# Rotational autoionisation of np3 levels at N = 2

## Conventions and the width condition

I treat a model molecule with the channel structure of ortho-H₂. Here $N$ is the total angular momentum without spins, $N^+$ is that of the ion core, and the Rydberg electron has $l=1$. The core is in a $\Sigma_g^+$ state and one vibrational level. I omit spin couplings and take the quantum defects to be independent of energy.

For $N=2$ the triangle rule allows $N^+=1,2,3$. The parity of a channel is $(-1)^{N^++l}$, so $N^+=1$ and $N^+=3$ share one parity and $N^+=2$ has the other. Ortho symmetry selects the odd values. An np3 level above the $N^+=1$ threshold can therefore decay into the $\varepsilon$p1 continuum.

The model parameters are assumed: $\mu_\Sigma$ = 0.2, $\mu_\Pi$ = −0.1 and a core rotational constant $B$ = 30 cm⁻¹. With core energies $hcB\,N^+(N^++1)$, the two thresholds lie $10hcB$ apart. An np3 level is open to decay if

$$
\nu>\sqrt{\frac{Ry}{10hcB}},
$$

where $\nu$ is its effective quantum number relative to the $N^+=3$ threshold and $Ry$ is the Rydberg energy for infinite nuclear mass. This limit is 19.1. I calculate the level labelled $n$ = 25, and all its values of $\nu$ below exceed the limit.

In each channel let $f$ and $g$ be the Coulomb functions that behave as sine and cosine above threshold. The solutions are $f+gK$. In terms of $\varphi^\pm=g\pm if$ they are proportional to $\varphi^+S-\varphi^-$, with

$$
S=(1+iK)(1-iK)^{-1}.
$$

A single closed channel with defect $\mu$ has bound levels at integer $\nu+\mu$ and $S=e^{2\pi i\mu}$. Its decaying solution therefore requires an outgoing-to-incoming ratio of $e^{-2\pi i\nu}$. For a resonance I allow no incoming wave in channel 1. The condition in channel 3 becomes

$$
e^{-2\pi i\nu}=S_{33},\qquad
\nu=n+\frac{i}{2\pi}\ln S_{33},
$$

with the principal logarithm. Relative to the upper threshold, $E=-Ry/\nu^2$. The full width is

$$
\Gamma=-2\,\mathrm{Im}\,E=2Ry\,\mathrm{Im}\frac{1}{\nu^2}.
$$

This condition holds for any real symmetric two-channel $K$, so I can use it for both the faulty and the mended matrix.

## First attempt: wrong

**This attempt is wrong, and so is its final width.**

I start from the transformation coefficients for signed $\Lambda$,

$$
V(N^+,\Lambda)=\sqrt{2N^++1}
\begin{pmatrix}1&N&N^+\\ \Lambda&-\Lambda&0\end{pmatrix}.
$$

I have two channels, $N^+=1,3$, and two molecular symmetries, $\Sigma$ and $\Pi$. I therefore take $\Lambda=0$ for $\Sigma$ and $\Lambda=+1$ for $\Pi$:

$$
K^{\rm wrong}(N^+,N^{+\prime})=
\sum_{\Lambda=0,1}V(N^+,\Lambda)\tan(\pi\mu_\Lambda)V(N^{+\prime},\Lambda).
$$

Write $t_\Sigma=\tan\pi\mu_\Sigma$ and $t_\Pi=\tan\pi\mu_\Pi$. The 3j symbols for $N=2$ give

$$
K^{\rm wrong}_{11}=\frac25t_\Sigma+\frac3{10}t_\Pi,\qquad
K^{\rm wrong}_{33}=\frac35t_\Sigma+\frac15t_\Pi,
$$

$$
K^{\rm wrong}_{13}=-\frac{\sqrt6}{5}\left(t_\Sigma-\frac12t_\Pi\right).
$$

I insert this matrix in the width condition. The real part of $\nu$ is 24.894, and the attempt ends with

$$
\Gamma^{\rm wrong}/hc=
$$

1.50 cm⁻¹. **This is the wrong answer.**

## The symptom

I set the two defects equal, $\mu_\Sigma=\mu_\Pi=\mu$. The short-range phase then has no dependence on $\Lambda$. A change of basis must leave $K=\tan(\pi\mu)\,\mathbf 1$, so the electron cannot exchange rotational energy with the core and the width must vanish.

My matrix gives instead

$$
K^{\rm wrong}_{13}=-\frac{\sqrt6}{10}\tan\pi\mu .
$$

With both defects set to 0.2, the faulty calculation yields a width of 0.173 cm⁻¹ where the width should be zero. The error is therefore in the frame transformation, before any resonance condition is applied.

The column norms locate it. Over $N^+=1,3$ the $\Sigma$ column has norm squared

$$
\frac25+\frac35=1,
$$

but the column I called $\Pi$ has

$$
\frac3{10}+\frac15=\frac12 .
$$

Half of that state is missing from the two-channel block.

## The faulty line

The faulty line is the sum over $\Lambda=0,1$. It treats the signed state $|\Lambda=+1\rangle$ as a state of definite parity. With

$$
|\Pi^\pm\rangle=\frac{|+1\rangle\pm|-1\rangle}{\sqrt2},
$$

I have

$$
|+1\rangle=\frac{|\Pi^+\rangle+|\Pi^-\rangle}{\sqrt2}.
$$

The 3j symmetry shows where each part belongs:

$$
V(N^+,-1)=(-1)^{1+N+N^+}V(N^+,+1).
$$

For $N^+=N\pm1$ the two coefficients are equal, and the combination $\Pi^-$ drops out. For $N^+=N$ they are opposite, and $\Pi^+$ drops out. At $N=2$ the missing half of the norm is thus the $\Pi^-$ part in $N^+=2$, and the block with $N^+=1,3$ received the $\Pi^+$ contribution with only half its proper weight.

Adding the $N^+=2$ row while still keeping $\Lambda=+1$ alone does not mend the matrix. It restores the norm but creates

$$
|K(2,3)|=\frac{|t_\Pi|}{\sqrt{10}},
$$

which couples channels of opposite parity. The $\Lambda=-1$ term has the opposite sign and cancels this element.

## The mended derivation

For the parity of the np1 and np3 channels I use $\Sigma^+$ and $\Pi^+$:

$$
U(N^+,\Sigma)=V(N^+,0),\qquad
U(N^+,\Pi^+)=\sqrt2\,V(N^+,+1),
$$

with $N^+=N\pm1$. The factor $\sqrt2$ is what my first attempt lacked.

I first find the $\Sigma$ weights for general $N\ge1$. The square of the 3j symbol with zero projections is

$$
\begin{pmatrix}1&N&N^+\\0&0&0\end{pmatrix}^2
=\frac12\int_{-1}^{1}x\,P_N(x)P_{N^+}(x)\,dx .
$$

The Legendre recurrence is

$$
xP_N=\frac{(N+1)P_{N+1}+NP_{N-1}}{2N+1}.
$$

Together with $\int_{-1}^{1}P_k^2\,dx=2/(2k+1)$ it gives

$$
U(N-1,\Sigma)^2=\frac{N}{2N+1},\qquad
U(N+1,\Sigma)^2=\frac{N+1}{2N+1}.
$$

The rows of $U$ are normalised, so the $\Pi^+$ weights are these two fractions interchanged. The rows are also orthogonal, so the products of the two entries in the $\Sigma$ and $\Pi^+$ columns have opposite signs. For $N=2$, with rows $N^+=1,3$ and columns $\Sigma,\Pi^+$,

$$
U=\begin{pmatrix}
\sqrt{2/5}&-\sqrt{3/5}\\
-\sqrt{3/5}&-\sqrt{2/5}
\end{pmatrix}.
$$

The mended matrix is

$$
K=U\begin{pmatrix}t_\Sigma&0\\0&t_\Pi\end{pmatrix}U^T
=\begin{pmatrix}
\frac25t_\Sigma+\frac35t_\Pi&-\frac{\sqrt6}{5}(t_\Sigma-t_\Pi)\\
-\frac{\sqrt6}{5}(t_\Sigma-t_\Pi)&\frac35t_\Sigma+\frac25t_\Pi
\end{pmatrix}.
$$

Its off-diagonal element vanishes for equal defects, as the symptom demanded.

Since $U$ is orthogonal, $S$ has eigenvalues $e^{2\pi i\mu_\Sigma}$ and $e^{2\pi i\mu_\Pi}$ in the same basis. With $\Delta=\mu_\Sigma-\mu_\Pi$, its off-diagonal element obeys

$$
|S_{13}|^2=\frac{4N(N+1)}{(2N+1)^2}\sin^2\pi\Delta .
$$

For general $N$ the labels 1 and 3 stand for $N-1$ and $N+1$. Unitarity gives $|S_{33}|^2=1-|S_{13}|^2$. The imaginary part of the effective quantum number is therefore

$$
\mathrm{Im}\,\nu=\frac1{4\pi}\ln\left(1-|S_{13}|^2\right).
$$

I now expand the energy to first order in $\mathrm{Im}\,\nu$, with $dE/d\nu=2Ry/\nu^3$ and $\nu$ denoting the real part:

$$
\Gamma\simeq-\frac{Ry}{\pi\nu^3}
\ln\left[1-\frac{4N(N+1)}{(2N+1)^2}\sin^2\pi\Delta\right].
$$

For small $\Delta$ the logarithm and the sine reduce to their leading terms:

$$
\boxed{\Gamma\simeq\frac{4\pi Ry}{\nu^3}\,
\frac{N(N+1)}{(2N+1)^2}\,(\mu_\Sigma-\mu_\Pi)^2}
$$

The expansion needs a small difference of the defects. It does not need each defect to be small, because a common shift multiplies $S$ by a phase and leaves $|S_{13}|$ unchanged.

## An independent check of the resonance

I can also find the pole without forming $S$. Let $c_1,c_3$ multiply the two solutions $f+gK$. A purely outgoing wave in channel 1 requires $(Kc)_1=-ic_1$. Decay in channel 3 requires $(Kc)_3=-\tan(\pi\nu)c_3$. The two linear equations have a nonzero solution if

$$
(K_{11}+i)(K_{33}+\tan\pi\nu)=K_{13}^2 .
$$

The complex $\nu$ obtained from $S_{33}$ satisfies this equation. Its real part for the mended matrix is 24.907, and its imaginary part is −0.0788.

## Size of the error at N = 2

For the level $n$ = 25 of the model I obtain:

| Calculation | $\Gamma/hc$ in cm⁻¹ |
|---|---:|
| Wrong block, with half the $\Pi^+$ weight | 1.50 |
| Mended block, from the complex pole | 2.24 |
| Mended block, small-difference formula | 1.93 |

The slip makes the width too small by 0.740 cm⁻¹, or 33.1 per cent of the mended value. Both entries in this comparison come from the same pole condition, so the difference is due to the faulty block.

The small-difference formula lies 13.8 per cent below the mended pole value. That separate difference comes from the finite $\Delta$ = 0.300.

The direction of the slip in the coupling follows from

$$
\frac{K^{\rm wrong}_{13}}{K_{13}}
=\frac{t_\Sigma-\frac12t_\Pi}{t_\Sigma-t_\Pi}.
$$

Here $t_\Sigma>0>t_\Pi$, and the ratio is 0.845: half of the $\Pi$ contribution to the coupling is lost. If instead $0<t_\Pi<t_\Sigma$, the same expression exceeds one, because the faulty block subtracts too little. The slip can therefore weaken or strengthen the coupling, depending on the two defects.

$\mu_\Pi$ is varied in the plot, with $\mu_\Sigma$ = 0.2 and $n$ = 25 held fixed, and the curves show the widths from the mended and the wrong block, to first order in $\mathrm{Im}\,\nu$. The wrong width is too small for negative $\mu_\Pi$, agrees with the mended one at $\mu_\Pi=0$ and is too large from there up to equal defects. At equal defects the mended width vanishes, while the wrong one does not.

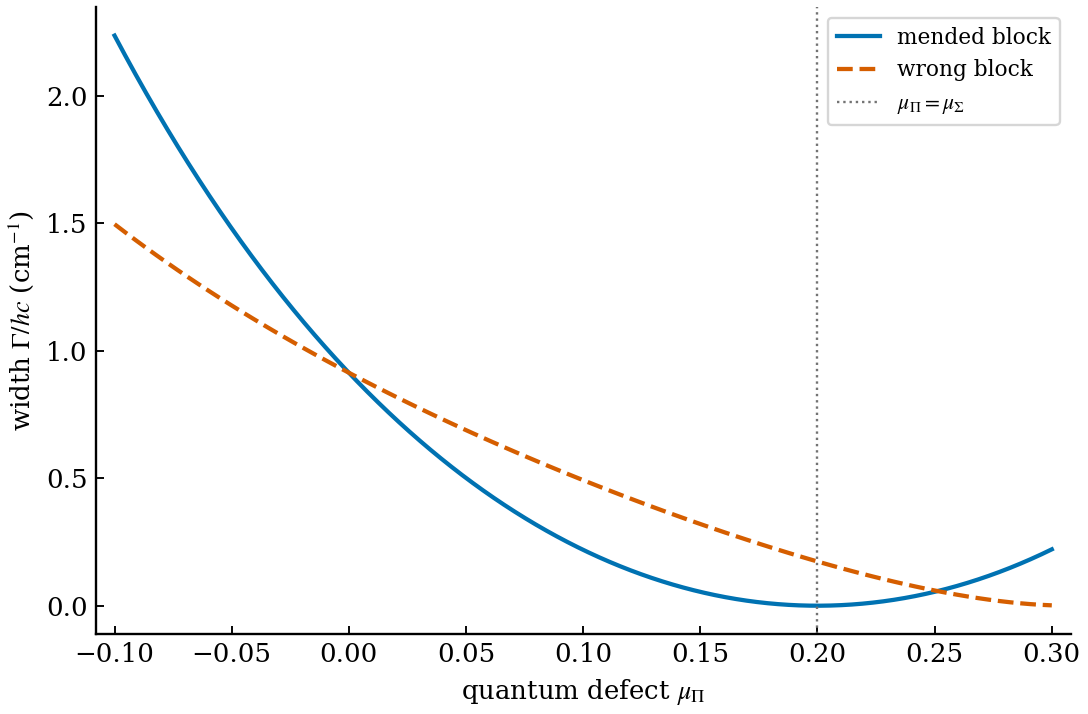

